# Turning the strain vector: hole mass along a Ge fin

**Question.** My fin runs along [110] under 1 GPa of uniaxial compression. How does the hole mass along the channel respond if I double the stress, reverse it, turn the fin and its stress to [100], or add compression along [001]?

## Model and rule

I treat the fin as a homogeneously stressed bulk crystal without confinement and keep the four $J=3/2$ valence states. Hole energy counts positive into the band, and I drop the uniform shift from volume strain. With $x,y,z$ along the cube axes,

$$H=h_0(\mathbf k)+\sum_{a=1}^{5}\,[d_a(\mathbf k)+s_a]\,\Gamma_a,\qquad h_0=\frac{\hbar^2}{2m_0}\gamma_1k^2 .$$

The matrices are $\Gamma_1=(J_yJ_z+J_zJ_y)/\sqrt3$, $\Gamma_2$ and $\Gamma_3$ by cyclic exchange, $\Gamma_4=(J_x^2-J_y^2)/\sqrt3$ and $\Gamma_5=J_z^2-5/4$. In units of $\hbar^2/2m_0$,

$$\mathbf d=-\big(2\sqrt3\gamma_3k_yk_z,\;2\sqrt3\gamma_3k_zk_x,\;2\sqrt3\gamma_3k_xk_y,\;\sqrt3\gamma_2(k_x^2-k_y^2),\;\gamma_2(2k_z^2-k_x^2-k_y^2)\big).$$

With tensor strains $\epsilon_{ij}$ and deformation potentials $b_v,d_v$,

$$\mathbf s=\Big(d_v\epsilon_{yz},\;d_v\epsilon_{zx},\;d_v\epsilon_{xy},\;\tfrac{\sqrt3}{2}b_v(\epsilon_{xx}-\epsilon_{yy}),\;b_v\big[\epsilon_{zz}-\tfrac12(\epsilon_{xx}+\epsilon_{yy})\big]\Big).$$

The $\Gamma_a$ anticommute, square to one and have zero trace, so the energies are $h_0\pm|\mathbf d+\mathbf s|$, each twice. For $\mathbf s\neq0$ and small $k$,

$$|\mathbf d+\mathbf s|=|\mathbf s|+\mathbf d\cdot\hat{\mathbf s}+\frac{|\mathbf d|^2-(\mathbf d\cdot\hat{\mathbf s})^2}{2|\mathbf s|}+O(k^6),\qquad \hat{\mathbf s}=\mathbf s/|\mathbf s|.$$

The last written term is quartic in $k$. Holes fill the lower sign first. Writing $\mathbf d=(\hbar^2k^2/2m_0)\,\boldsymbol\delta(\mathbf n)$ for $\mathbf k=k\mathbf n$, I get

$$\boxed{\frac{m_0}{m(\mathbf n)}=\gamma_1-\hat{\mathbf s}\cdot\boldsymbol\delta(\mathbf n)=\gamma_1+|\boldsymbol\delta|\cos\varphi}$$

where $\varphi$ is the angle between $\mathbf s$ and $-\boldsymbol\delta$. The zone-centre mass depends on the direction of $\mathbf s$, sign included, and not on its length.

## Where the fin starts

Let $X$ be the stress along [110] and $Y$ that along [001], both negative in compression. Cubic elasticity gives $s_1=s_2=s_4=0$ and

$$s_3=\frac{d_vX}{4C_{44}},\qquad s_5=\frac{b_v(Y-X/2)}{C_{11}-C_{12}}.$$

For Ge I use the compiled values $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa (Råsander 2015). The band parameters are assumed: $\gamma_1=$ 13, $\gamma_2=$ 4, $\gamma_3=$ 5.5, $b_v=$ −2.5 eV, $d_v=$ −5 eV. The masses below are therefore the model's.

At $Y=0$ I find $s_3=$ 18.7 meV and $s_5=$ −15.4 meV. Along [110], $\delta_3=-\sqrt3\gamma_3$ and $\delta_5=\gamma_2$, the rest being zero. Hence $-\boldsymbol\delta$ lies 22.8° from the $s_3$ axis towards negative $s_5$, while $\mathbf s$ lies at 39.6°. The misalignment is $\varphi=$ 16.8°.

## Predictions before computing masses

1. **Double the stress.** $\mathbf s$ stretches without turning. The mass stays put, the edge splitting $2|\mathbf s|$ doubles, and the quartic coefficient halves.
2. **Reverse to tension.** $\hat{\mathbf s}$ flips, so $\cos\varphi$ changes sign. The hole becomes heavier, and the two inverse masses must add to $2\gamma_1/m_0$.
3. **Turn fin and stress to [100].** Compression now puts $\mathbf s$ exactly along $-\boldsymbol\delta$, but $|\boldsymbol\delta|$ falls from $\sqrt{3\gamma_3^2+\gamma_2^2}=$ 10.3 to $2\gamma_2=$ 8. Perfect alignment would win only for a starting $\varphi$ above 39.3°. Mine is smaller, so the hole gets heavier.
4. **Add [001] compression.** This raises $s_5$ towards zero and swings $\mathbf s$ through $-\boldsymbol\delta$. The mass first falls, then rises. At $Y=X/2$, $s_5$ vanishes and $|\varphi|$ is 22.8°, larger than at the start: the hole ends heavier. Throughout this swing $m_0/m$ stays between $\gamma_1+\sqrt3\gamma_3=$ 22.5 and $\gamma_1+|\boldsymbol\delta|=$ 23.3, so the effect is bounded by that interval.

The turning point in case 4 follows from $s_5/s_3=-\gamma_2/(\sqrt3\gamma_3)$:

$$Y_*=\frac X2-\frac{\gamma_2\,s_3\,(C_{11}-C_{12})}{\sqrt3\,\gamma_3\,b_v},$$

which is 0.246 GPa of compression.

## Calculation

All masses are taken along the channel; the last column compares with the starting mass.

| Condition | $2\lvert\mathbf s\rvert$ (meV) | $m_0/m$ | $m/m_0$ | $m/m_{\rm start}$ |
|---|---:|---:|---:|---:|
| Start | 48.4 | 22.9 | 0.0437 | 1 |
| Stress doubled | 96.8 | 22.9 | 0.0437 | 1 |
| Tension | 48.4 | 3.11 | 0.322 | 7.36 |
| Fin and stress along [100] | 61.7 | 21 | 0.0476 | 1.09 |
| Added $Y=Y_*$ | 40.5 | 23.3 | 0.0429 | 0.981 |
| Added $Y=X/2$ | 37.3 | 22.5 | 0.0444 | 1.02 |

The signs agree with the predictions. Case 4 also separates splitting from mass: at $Y_*$ the splitting is smaller than at the start, yet the hole is lighter. What I must track for the zone-centre mass is the angle of $\mathbf s$; its length sets the splitting, and length and angle together set the quartic correction.

The zone-centre mass $m/m_0$ along the channel is plotted against the added [001] compression $-Y$, with the [110] compression held at 1 GPa. It falls to a shallow minimum at $-Y_*=$ 0.246 GPa, then rises and passes its starting value before $Y$ reaches $X/2$ at the right edge.

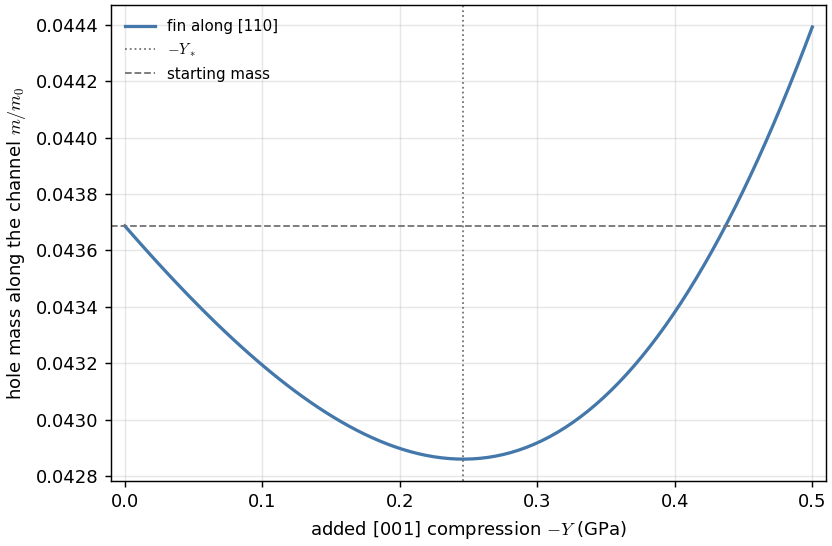

